# Mass-gradient force and generalised drift-diffusion current

## Statement

Let an electron in a graded semiconductor have the semiclassical Hamiltonian

$$H(\mathbf r,\mathbf p)=E_c(\mathbf r)+\frac{p^2}{2m^*(\mathbf r)} .$$

**Force.** The momentum changes at the rate

$$\dot{\mathbf p}=-\nabla E_c+\frac{p^2}{2m^*}\,\nabla\ln m^* . \tag{1}$$

**Current.** For nondegenerate electrons at uniform temperature $T$, the electric current density to first order in spatial gradients is

$$\mathbf J=n\mu\,\nabla E_{Fn}=n\mu\left[\nabla E_c-\tfrac32 k_BT\,\nabla\ln m^*\right]+eD\,\nabla n,\qquad D=\frac{\mu k_BT}{e}. \tag{2}$$

**Conventions.** The elementary charge is $e>0$ and the electron carries $-e$. The band edge $E_c$ is an energy that includes the electrostatic part $-e\phi$. The quasi-Fermi level $E_{Fn}$ is an energy on the same scale, $n$ is the electron density, $\mu>0$ is the mobility, and $\mathbf J$ points along the flow of positive charge.

## Premises

1. The electrons occupy one isotropic, parabolic, spin-degenerate band. Their envelope function obeys the effective-mass equation with the Hermitian operator
$$\hat H=E_c(\mathbf r)+\hat{\mathbf p}\cdot\frac{1}{2m^*(\mathbf r)}\hat{\mathbf p},\qquad \hat{\mathbf p}=-i\hbar\nabla .$$
2. $E_c$ and $m^*$ vary slowly, so that a phase-space occupation $f(\mathbf r,\mathbf p)$ evolves between collisions under the classical function $H$.
3. The temperature is uniform and $E_c-E_{Fn}\gg k_BT$, so that the Fermi function is replaced by a Boltzmann factor.
4. Collisions relax $f$ towards the local distribution $f_0$ of the same density, with a relaxation time $\tau(\mathbf r,\varepsilon)$ that depends on momentum through the kinetic energy $\varepsilon=p^2/2m^*$ alone.
5. The state is steady. Terms with two spatial derivatives, whether on one quantity or on two factors, are dropped.

## Proof of the force law

For any function $a(\mathbf r)$, $[a,\hat p_i]=i\hbar\,\partial_i a$, and the components of $\hat{\mathbf p}$ commute with each other. Heisenberg's equation therefore gives

$$\frac{d\hat p_i}{dt}=\frac{i}{\hbar}[\hat H,\hat p_i]
=-\partial_iE_c-\frac12\sum_j\hat p_j\left(\partial_i\frac1{m^*}\right)\hat p_j .$$

Since $\partial_i(1/m^*)=-(\partial_i m^*)/m^{*2}$, this is

$$\frac{d\hat p_i}{dt}=-\partial_iE_c+\frac12\sum_j\hat p_j\,\frac{\partial_i m^*}{m^{*2}}\,\hat p_j .$$

By premise 2 the operators are replaced by phase-space variables. The second term becomes $(p^2/2m^{*2})\,\partial_i m^*=(p^2/2m^*)\,\partial_i\ln m^*$, which is equation (1). Hamilton's equations for $H$ give the same force, together with the velocity:

$$\dot{\mathbf r}=\nabla_pH=\frac{\mathbf p}{m^*}\equiv\mathbf v,\qquad \dot{\mathbf p}=-\nabla H\equiv\mathbf F .$$

**Force and acceleration.** The mass-gradient force points towards larger mass, but it is a rate of change of momentum. Differentiating $\mathbf p=m^*\mathbf v$ along the path gives $\dot{\mathbf p}=m^*\dot{\mathbf v}+\mathbf v(\mathbf v\cdot\nabla m^*)$, hence

$$m^*\dot{\mathbf v}=-\nabla E_c+\tfrac12v^2\,\nabla m^*-\mathbf v(\mathbf v\cdot\nabla m^*) .$$

For motion parallel to the gradient the two mass terms add up to $-\tfrac12v^2\nabla m^*$. With a flat band edge, an electron moving into heavier material thus gains momentum and loses speed, while $\tfrac12m^*v^2$ stays constant.

## Proof of the current law

### Step 1: density and quasi-Fermi level

The local distribution is

$$f_0=\exp\left[\frac{E_{Fn}(\mathbf r)-H(\mathbf r,\mathbf p)}{k_BT}\right].$$

With two spin states per phase-space cell $(2\pi\hbar)^3$, the density is

$$n=\frac{2}{(2\pi\hbar)^3}\int d^3p\,f_0=\frac{2\,e^{(E_{Fn}-E_c)/k_BT}}{(2\pi\hbar)^3}\int d^3p\,e^{-p^2/2m^*k_BT}.$$

The Gaussian integral equals $(2\pi m^*k_BT)^{3/2}$, so

$$n=N_c\,e^{(E_{Fn}-E_c)/k_BT},\qquad N_c=2\left(\frac{m^*k_BT}{2\pi\hbar^2}\right)^{3/2}. \tag{3}$$

Solving for the quasi-Fermi level gives $E_{Fn}=E_c+k_BT\ln(n/N_c)$. At uniform $T$ the position dependence of $N_c$ is that of $m^{*3/2}$, so $\nabla\ln N_c=\tfrac32\nabla\ln m^*$ and

$$\nabla E_{Fn}=\nabla E_c+k_BT\,\nabla\ln n-\tfrac32k_BT\,\nabla\ln m^* . \tag{4}$$

### Step 2: departure from the local distribution

The steady Boltzmann equation is

$$\mathbf v\cdot\nabla f+\mathbf F\cdot\nabla_pf=-\frac{f-f_0}{\tau}.$$

Write $f=f_0+f_1$, where $f_1$ is of first order in the gradients. On the left, $f_1$ contributes terms of second order, which premise 5 removes. The derivatives of $f_0$ are

$$\nabla f_0=\frac{f_0}{k_BT}\left(\nabla E_{Fn}-\nabla H\right),\qquad \nabla_pf_0=-\frac{f_0}{k_BT}\,\mathbf v .$$

With $\mathbf F=-\nabla H$ the left side becomes

$$\frac{f_0}{k_BT}\left[\mathbf v\cdot\nabla E_{Fn}-\mathbf v\cdot\nabla H+\nabla H\cdot\mathbf v\right]=\frac{f_0}{k_BT}\,\mathbf v\cdot\nabla E_{Fn}.$$

The gradients of $E_c$ and $m^*$ cancel, and

$$f_1=-\frac{\tau f_0}{k_BT}\,\mathbf v\cdot\nabla E_{Fn}. \tag{5}$$

This function is odd in $\mathbf p$. It adds nothing to the density, so $n$ in equation (3) is the full electron density, as premise 4 requires.

### Step 3: current and mobility

Let $\langle A\rangle$ denote the average of $A$ over $\mathbf p$ with weight $f_0$. The even function $f_0$ carries no current, so

$$J_i=-\frac{2e}{(2\pi\hbar)^3}\int d^3p\,v_if_1=\frac{en}{k_BT}\sum_j\langle\tau v_iv_j\rangle\,\partial_jE_{Fn}.$$

Both $\tau$ and $f_0$ are isotropic in $\mathbf p$, hence $\langle\tau v_iv_j\rangle=\tfrac13\delta_{ij}\langle\tau v^2\rangle$. With $v^2=2\varepsilon/m^*$,

$$\mathbf J=n\mu\,\nabla E_{Fn},\qquad \mu=\frac{e\langle\tau v^2\rangle}{3k_BT}=\frac{2e\langle\tau\varepsilon\rangle}{3m^*k_BT}. \tag{6}$$

If $\tau$ does not depend on energy, $\langle\varepsilon\rangle=\tfrac32k_BT$ reduces the mobility to $\mu=e\tau/m^*$. In either case $\mu$ may vary with position, because no step has moved it through a derivative.

### Step 4: drift and diffusion

Inserting equation (4) into equation (6) and using $n\nabla\ln n=\nabla n$ gives

$$\mathbf J=n\mu\left[\nabla E_c-\tfrac32k_BT\,\nabla\ln m^*\right]+\mu k_BT\,\nabla n .$$

The definition $D=\mu k_BT/e$ turns the last term into $eD\nabla n$, which proves equation (2). $\blacksquare$

## The mass term as an average force

The coefficient $\tfrac32$ is the thermal average of the force in equation (1). Since $\langle p^2/2m^*\rangle=\tfrac32k_BT$,

$$\langle\mathbf F\rangle=-\nabla E_c+\tfrac32k_BT\,\nabla\ln m^*,\qquad \mathbf J=-n\mu\langle\mathbf F\rangle+eD\,\nabla n .$$

Momentum balance gives the same relation for constant $\tau$. Multiply the Boltzmann equation by $p_i$ and integrate over momentum, with repeated indices summed. The first term is

$$\frac{2}{(2\pi\hbar)^3}\int d^3p\,p_iv_j\,\partial_jf_0=\partial_j\!\left(n\langle p_iv_j\rangle\right)-n\langle p_ip_j\rangle\,\partial_j\frac1{m^*},$$

because $v_j=p_j/m^*$ itself depends on position. Integration by parts in momentum gives the second term:

$$\frac{2}{(2\pi\hbar)^3}\int d^3p\,p_iF_j\,\frac{\partial f_0}{\partial p_j}=-n\langle F_i\rangle-n\left\langle p_i\frac{\partial F_j}{\partial p_j}\right\rangle .$$

From $F_j=-\partial_jH$ follows $\partial F_j/\partial p_j=-p_j\,\partial_j(1/m^*)$, so the last terms of the two expressions cancel in the sum. With $\langle p_iv_j\rangle=\delta_{ij}k_BT$ the left side is $\nabla(nk_BT)-n\langle\mathbf F\rangle$. The collision side is $-m^*n\mathbf u/\tau$, where $\mathbf u$ is the mean velocity. Substituting $\mathbf J=-en\mathbf u$ gives

$$\mathbf J=\frac{e\tau}{m^*}\left[k_BT\,\nabla n-n\langle\mathbf F\rangle\right],$$

in agreement with equation (2).

## Consequences

**Equilibrium.** Setting $\mathbf J=0$ makes $E_{Fn}$ uniform, and equation (3) gives $n\propto m^{*3/2}e^{-E_c/k_BT}$. Under a flat band edge the density is larger where the mass is larger. The resulting diffusion current is balanced by the mass term.

**Equivalent form.** Because $N_c\nabla(n/N_c)=\nabla n-\tfrac32n\nabla\ln m^*$, equation (2) can also be written

$$\mathbf J=n\mu\,\nabla E_c+eD\,N_c\,\nabla\!\left(\frac{n}{N_c}\right).$$

The mass term can therefore be grouped with drift or with diffusion, and it must be counted once.

## Numerical illustration: a model graded InAsSb layer

Consider a model of an n-type InAsSb layer whose composition is graded along $z$ from $z=0$ to $z=L$. The thickness is $L=$ 5000 nm, the temperature is 200 K, and the electron density is held uniform at 10¹⁵ cm⁻³. The following parameters are assumed:

- The effective mass falls exponentially from 0.024 to 0.016 free-electron masses.
- The band edge $E_c$, electrostatic part included, falls linearly by 15 meV.
- The mobility is uniform at 20000 cm²/(V s), with an energy-independent $\tau$ at each position.

The results below belong to this model.

**Gradients.** Both $E_c$ and $\ln m^*$ are linear in $z$, and $n$ is uniform, so equation (4) becomes

$$\frac{dE_{Fn}}{dz}=\frac{E_c(L)-E_c(0)}{L}-\frac{3k_BT}{2L}\ln\frac{m^*(L)}{m^*(0)} .$$

The thermal energy is $k_BT=$ 17.2 meV. Multiplying each gradient by $L$ gives its share of the quasi-Fermi-level change, and multiplying it by $n\mu$ gives its share of the current:

| Contribution | Change across layer (meV) | Current density (A/cm²) |
|---|---:|---:|
| Band edge | −15 | −96.1 |
| Mass gradient | 10.5 | 67.2 |
| Diffusion | 0 | 0 |
| Total | −4.52 | −29.0 |

The mass term opposes the band-edge term and cancels a fraction 0.699 of it. The total current is negative, so electrons drift towards $+z$. The current density is the same at every $z$, as a steady one-dimensional current requires.

How strongly must the mass be graded to cancel the band-edge term? The plot shows the two contributions and their total against the mass at $z=L$, in units of the free-electron mass $m_0$, with the mass at $z=0$ held at 0.024 $m_0$, the band-edge drop at 15 meV, and the temperature, thickness, density and mobility at the values above. The total equals the band-edge term when the mass is uniform, vanishes when the mass falls to 0.0134 $m_0$ at $z=L$, and is positive for a still lighter end.

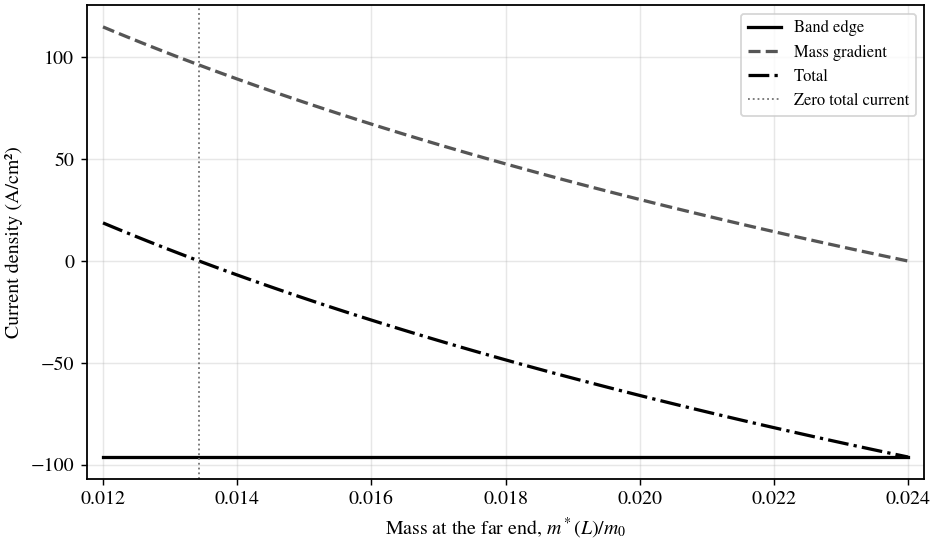

**Check of the premises.** The Boltzmann factor exceeds the Fermi function by the relative amount $e^{(E_{Fn}-H)/k_BT}$, which is at most $n/N_c$. This bound is largest at the light-mass end, where it equals 0.0362.

For the gradient expansion, define the length $\ell=\tau\sqrt{3k_BT/m^*}$ with $\tau=\mu m^*/e$. It grows as $\sqrt{m^*}$ and reaches 168 nm at the heavy-mass end. Over this length $\ln m^*$ changes by 0.0136 in magnitude, and $E_c$ changes by 0.0292 $k_BT$. The reduced thermal wavelength $\hbar/\sqrt{3m^*k_BT}$ at the light-mass end is 9.60 nm, shorter than $\ell$ at the heavy-mass end.